Appendix A. The Mermin–Kohn–Sham equations

A.1 Premises

Consider electrons in equilibrium with a reservoir of temperature T > 0 and chemical potential μ. We use Hartree atomic units (ħ = mₑ = e = 4πε₀ = 1), write k for the Boltzmann constant and set β = 1/(kT). The derivation rests on three premises.

(i) The electrons are nonrelativistic, with Hamiltonian H = K + W + V. Here K is the kinetic energy, W the Coulomb repulsion, and V the energy in a bounded, local, spin-independent external potential v(r). The electrons are confined to a finite box, so that Z = Tr exp[−β(H − μN)] is finite. N is the number operator, and traces run over all electron numbers.

(ii) The minima at fixed density written below are attained, with and without W, for the densities considered. Orbitals have finite kinetic energy.

(iii) The exchange–correlation free energy A_xc, defined in (A10), is differentiable with respect to density and temperature at the equilibrium density.

A.2 The minimum principle

A density operator Γ is a positive semidefinite operator of unit trace. Its entropy is −k Tr Γ ln Γ, with 0 ln 0 = 0, and its grand potential is

Ω[Γ] = Tr Γ(H − μN + kT ln Γ).  (A1)

Let Γ have eigenvectors |a⟩ and eigenvalues p_a, and let a second density operator Γ′ have eigenvectors |b⟩ and eigenvalues q_b > 0. By completeness, the overlaps c_ab = |⟨a|b⟩|² sum to one over either index. Since Σ p_a = Σ q_b = 1,

Tr Γ(ln Γ − ln Γ′) = Σ_ab c_ab [p_a ln(p_a/q_b) − p_a + q_b] ≥ 0.  (A2)

The inequality follows from ln x ≥ 1 − 1/x, which makes each bracket positive unless p_a = q_b. Equality thus requires (p_a − q_b)⟨a|b⟩ = 0 for all a and b. These numbers are the matrix elements of Γ − Γ′, so equality means Γ = Γ′.

Choose for Γ′ the equilibrium operator Γ₀ = exp[−β(H − μN)]/Z. Inserting H − μN = −kT ln Γ₀ − kT ln Z in (A1) gives

Ω[Γ] = −kT ln Z + kT Tr Γ(ln Γ − ln Γ₀).  (A3)

By (A2), Γ₀ is the unique minimiser of Ω[Γ], and the minimum is Ω₀ = −kT ln Z.

A.3 Reduction to the density

The operators V and μN enter (A1) through the electron density n(r) of Γ, as ∫ n(v − μ) d³r. The minimisation can therefore be done in two stages, first over all Γ with a given density and then over densities. The first stage defines

F[n] = min_{Γ→n} Tr Γ(K + W + kT ln Γ),  (A4)

which depends on T but contains neither v nor μ. The second stage gives

Ω₀ = min_n { F[n] + ∫ n(v − μ) d³r }.  (A5)

Because Γ₀ is unique, the minimum in (A5) lies at the equilibrium density and at no other. This is Mermin's variational principle.

A.4 Orbitals, occupations and entropy

Define F_s[n] by (A4) with W omitted. To express it through orbitals, take any Γ and diagonalise its one-particle density matrix. The eigenfunctions φ_i form a complete orthonormal set of spin orbitals. Each eigenvalue f_i is the mean of the number operator m_i of orbital i. Since m_i has eigenvalues 0 and 1, we have 0 ≤ f_i ≤ 1. Density and kinetic energy are one-particle quantities, so

n(r) = Σ f_i |φ_i(r)|²,  K_s = Σ f_i t_i,  t_i = ⟨φ_i|−∇²/2|φ_i⟩,  (A6)

where |φ_i|² includes the sum over spin.

All Γ with the same φ_i and f_i share n and K_s. The one with the lowest Tr Γ(K + kT ln Γ) is therefore the one with the highest entropy. To find it, construct the operator Γ_s in which each orbital is filled independently, with probability f_i. It is diagonal in the Slater determinants built from the φ_i, and the weight of a determinant is the product of a factor f_i for each filled orbital and 1 − f_i for each empty one. Thus Γ_s has the prescribed one-particle density matrix, and

ln Γ_s = Σ [m_i ln f_i + (1 − m_i) ln(1 − f_i)].  (A7)

An orbital with f_i = 0 or 1 is empty or filled in every state contributing to Γ or Γ_s; we work in the subspace of such states and omit that orbital from the sum.

Expression (A7) is linear in the m_i, whose means are f_i in both Γ and Γ_s. Hence Tr Γ ln Γ_s = Tr Γ_s ln Γ_s = −S_s/k, with

S_s = −k Σ [f_i ln f_i + (1 − f_i) ln(1 − f_i)].  (A8)

Inequality (A2) with Γ′ = Γ_s now reads −k Tr Γ ln Γ ≤ S_s, with equality for Γ = Γ_s. The highest entropy is therefore S_s, and

F_s[n] = min_{φ,f→n} (Σ f_i t_i − TS_s).  (A9)

A.5 The Kohn–Sham form of the grand potential

Define the Hartree energy U and the exchange–correlation free energy by

U[n] = ½ ∬ n(r)n(r′)/|r − r′| d³r d³r′,
A_xc[n] = F[n] − F_s[n] − U[n].  (A10)

Substitute F = F_s + U + A_xc in (A5) and use (A9). The terms U, A_xc and ∫ n(v − μ) d³r are constant at fixed n, so they can be moved inside the minimum over orbitals and occupations. A minimum at fixed n followed by a minimum over n is a minimum over all orthonormal orbitals and all occupations. Consequently Ω₀ is the minimum of

Ω = Σ f_i t_i − TS_s + U[n] + A_xc[n] + ∫ n(v − μ) d³r,  (A11)

with n given by (A6), and the minimising density is that of the interacting electrons.

The first-order change of the last three terms is ∫ (v + v_H + v_xc − μ) δn d³r, where

v_H(r) = ∫ n(r′)/|r − r′| d³r′,  v_xc(r) = δA_xc/δn(r).

The factor ½ in U has cancelled because n occurs twice in it. Introduce the operator

h = −∇²/2 + v + v_H + v_xc  (A12)

and its matrix elements h_ij = ⟨φ_i|h|φ_j⟩. By (A6), the kinetic and potential terms combine to give

δΩ = δ[Σ f_i (h_ii − μ)] − T δS_s,  (A13)

in which the operator h is held fixed during the variation.

A.6 Variation of the occupations

Differentiating (A8) gives ∂S_s/∂f_i = −k ln[f_i/(1 − f_i)]. At fixed orbitals, (A13) then yields

∂Ω/∂f_i = h_ii − μ + kT ln[f_i/(1 − f_i)].  (A14)

This derivative tends to −∞ as f_i → 0 and to +∞ as f_i → 1. Moving inward from either end lowers Ω, so the minimum has 0 < f_i < 1 and the derivative vanishes there. Thus f_i/(1 − f_i) = exp[−β(h_ii − μ)], or

f_i = 1/(exp[β(h_ii − μ)] + 1).  (A15)

No constraint on Σ f_i is needed, because the given μ determines the mean electron number.

A.7 Variation of the orbitals

Orthonormality is preserved by the rotation of any pair of orbitals,

φ_i → φ_i cos θ + η φ_j sin θ,  φ_j → φ_j cos θ − η* φ_i sin θ,

where θ is real and η is a complex number of modulus one. To first order in θ, h_ii changes by 2θ Re(η h_ij) and h_jj by the opposite amount, while S_s is unchanged. By (A13), stationarity requires

dΩ/dθ = 2(f_i − f_j) Re(η h_ij) = 0 at θ = 0.

This must hold for every phase of η, so h_ij = 0 whenever f_i ≠ f_j.

It remains to treat orbitals of equal occupation. Each such set is finite, since f_i > 0 and Σ f_i is finite. A unitary transformation within the set leaves the one-particle density matrix unchanged, and with it n, K_s, S_s, h and Ω. We may therefore choose the orbitals of each set to diagonalise the Hermitian operator h. Then h is diagonal in the complete set of orbitals, which are thus its eigenfunctions, with eigenvalues ε_i = h_ii. The transformed orbitals still minimise Ω, so (A15) applies to them. The result is the pair of Mermin–Kohn–Sham equations,

[−∇²/2 + v + v_H + δA_xc/δn] φ_i = ε_i φ_i,  (A16)

f_i = 1/(exp[β(ε_i − μ)] + 1).  (A17)

They must be solved together with n = Σ f_i |φ_i|², since the potentials depend on n. They are necessary conditions for the minimum; if they have several solutions, equilibrium is the one of lowest Ω.

A.8 Entropy and grand potential at the solution

Put y_i = β(ε_i − μ). Equation (A17) gives ln(1 − f_i) = −ln[1 + exp(−y_i)] and ln f_i = ln(1 − f_i) − y_i, so (A8) becomes

S_s = k Σ ( ln[1 + exp(−y_i)] + y_i f_i ).  (A18)

Taking the expectation value of (A16), multiplying by f_i and summing gives

Σ f_i ε_i = K_s + ∫ n v d³r + 2U + ∫ n v_xc d³r.

Use this to eliminate K_s from (A11). The resulting sum Σ f_i(ε_i − μ) cancels the terms y_i f_i in −TS_s, leaving

Ω₀ = −kT Σ ln[1 + exp(−y_i)] − U + A_xc − ∫ n v_xc d³r.  (A19)

Differentiating −kT ln Z at fixed μ and v shows that the entropy of the interacting electrons is S = −∂Ω₀/∂T. Because (A11) is stationary in orbitals and occupations, their changes with T drop out of this derivative. The explicit temperature dependence leaves

S = S_s − (∂A_xc/∂T)_n.  (A20)

A.9 Illustration: shell levels of a jellium model of Na₂₀

The model has a mean number N₀ = 20 of electrons and a rigid, uniform sphere of charge +N₀. With an assumed Wigner–Seitz radius r_s = 4 bohr, the sphere has radius R = r_s N₀^(1/3) = 10.9 bohr. Its potential is

v(r) = −N₀(3R² − r²)/(2R³) for r ≤ R,  v(r) = −N₀/r for r > R.

We assume the local exchange form

A_xc = −(3/4)(3/π)^(1/3) ∫ n^(4/3) d³r,  so that v_xc = −(3n/π)^(1/3).

It has no explicit temperature dependence, so S = S_s by (A20).

We further restrict the orbitals to the six lowest shells of an isotropic harmonic oscillator with a variable length b. With this finite set the sums converge, and the box is dropped. The g_α spin orbitals of shell α share one occupation f_α. With x = r/b, the shell-averaged density of one electron is ρ_α = P_α(x) exp(−x²)/(π^(3/2) b³), and n = Σ g_α f_α ρ_α. The polynomials and kinetic energies are:

Shell | g_α | P_α(x) | b²t_α
1s | 2 | 1 | 3/4
1p | 6 | (2/3)x² | 5/4
1d | 10 | (4/15)x⁴ | 7/4
2s | 2 | (2/3)(3/2 − x²)² | 7/4
1f | 14 | (8/105)x⁶ | 9/4
2p | 6 | (4/15)x²(5/2 − x²)² | 9/4

The derivation of (A15) holds for any fixed orthonormal orbitals. The occupations are therefore Fermi functions of the levels

ε_α = t_α + ∫ ρ_α (v + v_H + v_xc) d³r,  (A21)

which here are expectation values of h. Within the restricted set, the condition ∂Ω/∂b = 0 takes the place of (A16). At fixed occupations K_s scales as 1/b², U and A_xc scale as 1/b, and the external potential enters as v(bx). The condition is thus

2K_s + U + A_xc = ∫ n r (dv/dr) d³r.  (A22)

For given occupations we solve (A22) for b, evaluate (A21), choose μ so that Σ g_α f_α = N₀, and obtain new occupations from (A17). The cycle is repeated until the occupations reproduce themselves. All the following numbers belong to this model.

The closed-shell configuration 1s² 1p⁶ 1d¹⁰ 2s² has b = 5.17 bohr. Its filled levels lie below its empty ones, so it solves the conditions in the limit T → 0. At T = 1000 K, where kT = 0.0862 eV, the self-consistent solution has b = 5.14 bohr and μ = -2.06 eV. The levels and the rounded occupations are:

Shell | ε_α for T → 0 (eV) | ε_α at 1000 K (eV) | f_α at 1000 K
1s | -4.00 | -4.07 | 1.0000
1p | -3.73 | -3.73 | 1.0000
1d | -2.91 | -2.90 | 0.9999
2s | -2.10 | -2.16 | 0.7632
1f | -1.79 | -1.77 | 0.0339
2p | -1.01 | -1.04 | 0

Equation (A8), with each shell counted g_α times, gives S = 3.17 k. The energy E = K_s + U + A_xc + ∫ n v d³r lies 0.166 eV above its closed-shell value, while TS = 0.273 eV. The free energy E − TS is therefore lower than that of the closed-shell configuration by 0.107 eV.

The occupations act back on the levels through v_H, v_xc and b: the 2s–1f gap widens from 0.310 eV to 0.390 eV. Fermi occupations of the unchanged T → 0 levels, with μ adjusted to the same N₀, would place 0.69 electrons in the 1f and 2p shells. The self-consistent solution places the smaller number 0.47 there.

The self-consistent 2s and 1f levels are compared in the figure with the unchanged T → 0 levels, on the Fermi function at 1000 K, each pair measured from the μ that gives it N₀ = 20. Self-consistency moves the 2s level further below μ and the 1f level further above it. The 2s occupation therefore rises from 0.65 to 0.76, while the 1f occupation falls from 0.049 to 0.034.

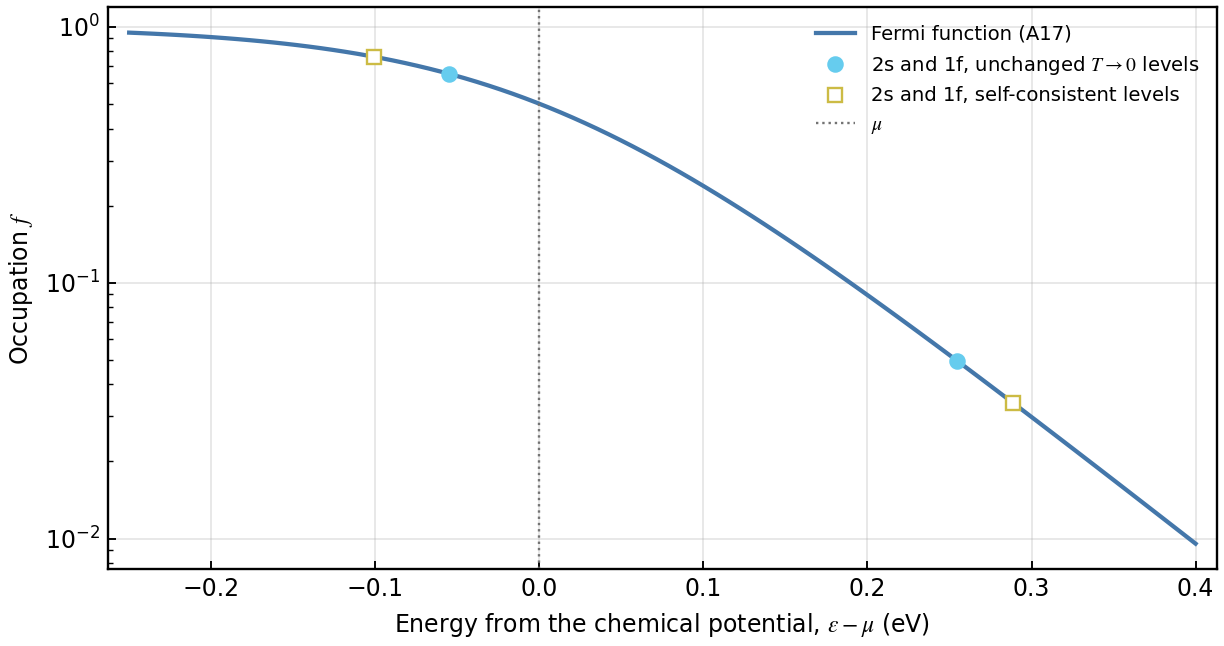

